# Flat nanocrystal in a memory oxide: polarisability of an ellipsoid

## Model and convention

A semiconductor nanocrystal is an oblate spheroid with semi-axes $a=$ 4 nm in the $x,y$ plane and $c=$ 2 nm along $z$. The surrounding oxide is unbounded. Both materials are uniform, isotropic, linear dielectrics without free charge, with assumed relative permittivities $\varepsilon_\text{in}=$ 12 and $\varepsilon_\text{out}=$ 4. The ratio $\varepsilon=\varepsilon_\text{in}/\varepsilon_\text{out}$, taken positive, is 3.0 here.

A static uniform field $E_0$ acts along a principal axis $x_i$. The polarisability $\alpha_i$, a volume, is defined by the potential far away:

$$\phi\to -E_0x_i+\alpha_iE_0\,\frac{x_i}{r^3}.$$

For $\varepsilon_\text{out}=1$ the induced dipole is $4\pi\varepsilon_0\alpha_iE_0$. By mirror symmetry the tensor is diagonal in the principal axes.

## Two amplitudes per axis

Let $f=\sqrt{a^2-c^2}$ and use oblate coordinates

$$z=f\zeta\eta,\qquad x=f\sqrt{(1+\zeta^2)(1-\eta^2)}\cos\varphi .$$

The surface is $\zeta=\zeta_0=c/f$. The radial factors of $z$ and $x$ are $u_z=\zeta$ and $u_x=\sqrt{1+\zeta^2}$. They solve

$$\frac{d}{d\zeta}\left[(1+\zeta^2)\frac{du}{d\zeta}\right]=\left[2-\frac{m^2}{1+\zeta^2}\right]u,$$

with $m=0$ for $z$ and $m=1$ for $x$. Reduction of order gives the decaying partner $u_ig_i$, where

$$g_i(\zeta)=\int_\zeta^\infty\frac{dt}{(1+t^2)\,u_i(t)^2},$$

$$g_z=\frac1\zeta-\operatorname{arccot}\zeta,\qquad g_x=\frac12\left[\operatorname{arccot}\zeta-\frac{\zeta}{1+\zeta^2}\right].$$

The potential therefore needs one amplitude inside and one outside:

$$\phi_\text{in}=-A_iE_0x_i,\qquad \phi_\text{out}=-E_0x_i\,[1-B_ig_i(\zeta)].$$

Continuity of $\phi$ and of $\varepsilon\,\partial_\zeta\phi$ (with $\varepsilon\to1$ outside), together with $u_iu_i'=\zeta$ for both directions, gives

$$A_i+B_ig_i(\zeta_0)=1,\qquad B_i=w(\varepsilon-1)A_i,\qquad w=\zeta_0(1+\zeta_0^2)=\frac{a^2c}{f^3}.$$

Hence, with $L_i=w\,g_i(\zeta_0)$,

$$A_i=\frac{1}{1+L_i(\varepsilon-1)}.$$

Far away $g_i\to1/(3\zeta^3)$ and $f\zeta\to r$, so $\alpha_i=B_if^3/3$:

$$\boxed{\alpha_i=\frac{a^2c}{3}\,\frac{\varepsilon-1}{1+L_i(\varepsilon-1)}}$$

$$L_z=(1+\zeta_0^2)(1-\zeta_0\operatorname{arccot}\zeta_0),\qquad L_x=L_y=\frac{\zeta_0}{2}\left[(1+\zeta_0^2)\operatorname{arccot}\zeta_0-\zeta_0\right].$$

Adding them gives $2L_x+L_z=1$.

## Numbers

For $c/a=1/2$, $\zeta_0=1/\sqrt3$ and $\operatorname{arccot}\zeta_0=\pi/3$. Thus $L_z=\frac43-\frac{4\pi}{9\sqrt3}$ and $L_x=\frac{2\pi}{9\sqrt3}-\frac16$.

| Field along | $L_i$ | $A_i=E_\text{in}/E_0$ | $\alpha_i$ (nm³) |
|---|---|---|---|
| $x$ or $y$ | 0.2364 | 0.6790 | 14.48 |
| $z$ | 0.5272 | 0.4868 | 10.38 |

The model nanocrystal polarises more easily in its plane, because the smaller $L_i$ leaves a larger internal field.

The flatter the nanocrystal, the further apart its in-plane and axial polarisabilities lie relative to its volume; towards the sphere, $c=a$, they come together. The curves show $3\alpha_i/(a^2c)$ against the semi-axis $c$, with $a=$ 4 nm and $\varepsilon=$ 3.0 held fixed, and the vertical line marks the thickness used in the table.

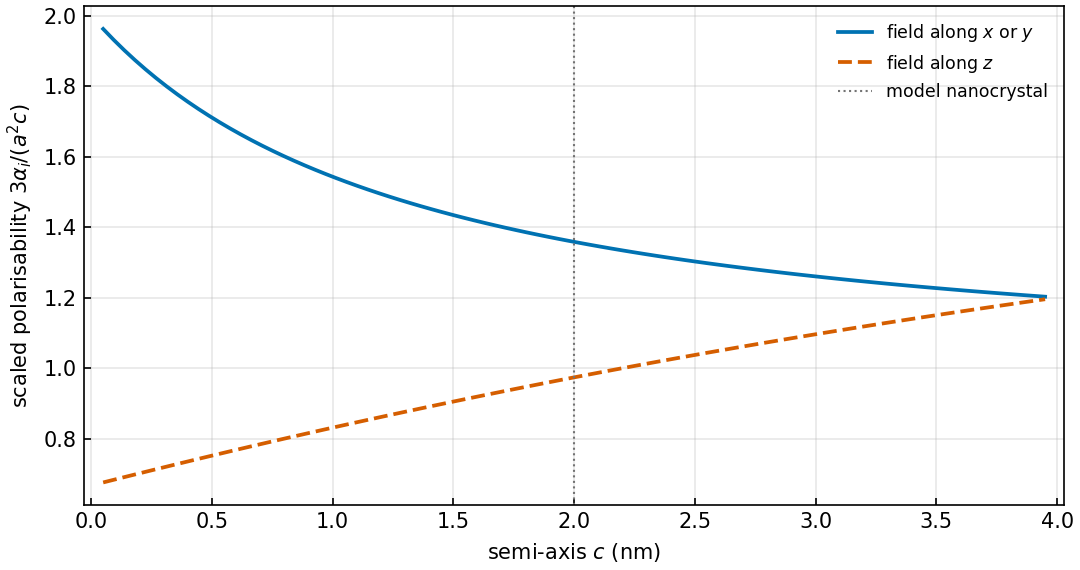

## Comparison with the general ellipsoid

For semi-axes $a_1,a_2,a_3$, let $\xi$ be the largest root of $\sum_jx_j^2/(a_j^2+\xi)=1$. Define

$$R(s)=\prod_j\sqrt{s+a_j^2},\qquad S=\sum_j\frac{x_j^2}{(a_j^2+\xi)^2},\qquad G_i(\xi)=\int_\xi^\infty\frac{ds}{(s+a_i^2)R(s)}.$$

Implicit differentiation gives $\partial_i\xi=2x_i/[S(a_i^2+\xi)]$, $|\nabla\xi|^2=4/S$ and $\nabla^2\xi=4R'/(SR)$. Therefore

$$\nabla^2(x_iG_i)=\frac{4x_i}{S}\left[G_i''+G_i'\left(\frac{R'}{R}+\frac{1}{a_i^2+\xi}\right)\right]=0 .$$

With $G_i$ in place of $g_i$, matching at $\xi=0$ gives $B_i=\frac12a_1a_2a_3(\varepsilon-1)A_i$. Since $G_i\to2/(3r^3)$, $\alpha_i=2B_i/3$, so

$$\alpha_i=\frac{a_1a_2a_3}{3}\,\frac{\varepsilon-1}{1+L_i(\varepsilon-1)},\qquad L_i=\frac{a_1a_2a_3}{2}\int_0^\infty\frac{ds}{(s+a_i^2)R(s)}.$$

Because $\sum_i1/(s+a_i^2)=2R'/R$, the sum is $\sum_iL_i=a_1a_2a_3\int_0^\infty R'/R^2\,ds=1$.

For $a_1=a_2=a$ and $a_3=c$, the substitution $s=f^2(t^2-\zeta_0^2)$ turns this $L_i$ into $w\,g_i(\zeta_0)$. The small model and the general statement agree.

## Conducting limits

Let $\varepsilon\to\infty$ at fixed shape, so that $\alpha_i=a_1a_2a_3/(3L_i)$.

**Thin disc, field in the plane.** The spheroid gives $\alpha_x=f^3/[3g_x(\zeta_0)]$. As $c/a\to0$, $f\to a$ and $g_x\to\pi/4$, hence

$$\alpha_x\to\frac{4a^3}{3\pi}.$$

**Needle, field along it.** Take half-length $a$, half-width $b$ and $e=\sqrt{1-b^2/a^2}$. The integral for $L$ gives

$$L_\parallel=\frac{1-e^2}{e^3}(\operatorname{artanh}e-e),\qquad \alpha_\parallel=\frac{a^3e^3}{3(\operatorname{artanh}e-e)}.$$

Since $\operatorname{artanh}e=\ln[(1+e)a/b]$, the leading form for $b/a\to0$ is

$$\alpha_\parallel\simeq\frac{a^3}{3[\ln(2a/b)-1]}.$$

At a thickness ratio ($c/a$ or $b/a$) of 0.01:

| Conductor | $\alpha/a^3$, closed form | $\alpha/a^3$, limiting form |
|---|---|---|
| Disc, in plane | 0.42982 | 0.42441 |
| Needle, along axis | 0.077538 | 0.077550 |